# Finding a buried boundary with five steps

An n-type germanium wafer is heated with copper at its surfaces. Vacancies diffusing in give copper atoms lattice sites, where they accept electrons, so p-type layers grow inward. To locate their edges, the quenched wafer is cut into steps and each flat tread, A to E, is tested for carrier type. The drawing shows the result calculated from a diffusion model with rough material values, taking p-type to mean more holes than electrons.

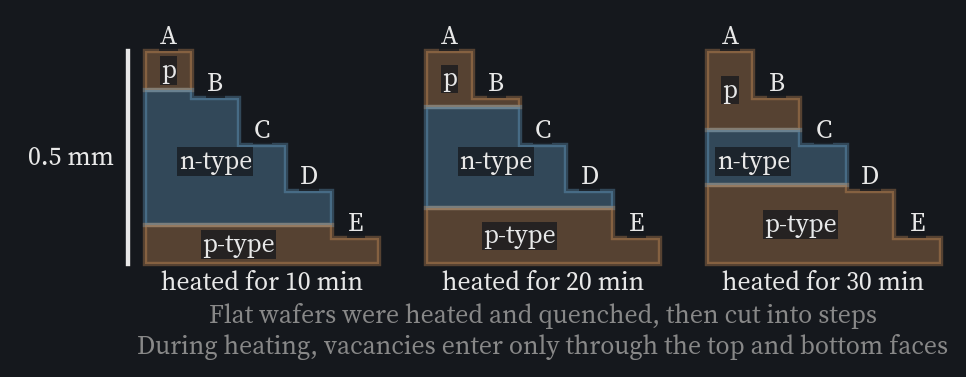

**Itzel:** Look at the 20-minute wafer. B is the second tread from the top and it's p-type. D is the second from the bottom and it's still n-type. The upper layer is growing faster.

**Tomasz:** I say they grow equally. Look at the left edge, where the wafer keeps its full thickness. Compare the brown layer above the blue with the one below it.

**Itzel:** They're equally thick. Then why do B and D disagree?

**Tomasz:** Use the 0.5 mm bar. B lies about 0.11 mm below the top face, but D is about 0.17 mm above the bottom face. They test different depths.

**Itzel:** So my mistake was counting treads instead of measuring to the nearest face. But then the disagreement is useful: the boundary must lie between 0.11 and 0.17 mm from a face.

## Choosing the step height

**Tomasz:** Yes, and from the top alone you'd only have B and C, which leaves 0.11 to 0.22 mm. D narrows that range, provided both faces were treated alike.

**Itzel:** Does the 10-minute wafer work the same way?

**Tomasz:** With another pair. E is p-type at 0.06 mm from the bottom, and B is n-type at 0.11 mm from the top. For 30 minutes, find the deepest tread that has converted and the shallowest that hasn't.

**Itzel:** Got it, a different pair again. So each heating time gives its own pattern of p and n. Would neater steps do better, say 0.125 mm, exactly a quarter of the thickness?

**Tomasz:** Work out the distances to the nearest face.

**Itzel:** The treads would be 0, 0.125, 0.25 and 0.375 mm below the top. The last is 0.125 mm from the bottom, so it repeats the second. I'd test only three different distances.

**Tomasz:** Now place those on the middle and right-hand wafers.

**Itzel:** In both, the boundary is deeper than 0.125 mm but hasn't reached the centre. The two wafers would give identical readings, though their blue cores clearly differ in thickness!

**Tomasz:** That's what the step height controls. At 0.11 mm, the lower treads fall between the distances tested by the upper ones, so five treads test five different depths.

**Itzel:** And if I couldn't trust the two faces to be alike?

**Tomasz:** Then you'd treat each side separately, and you'd need finer steps for the same precision.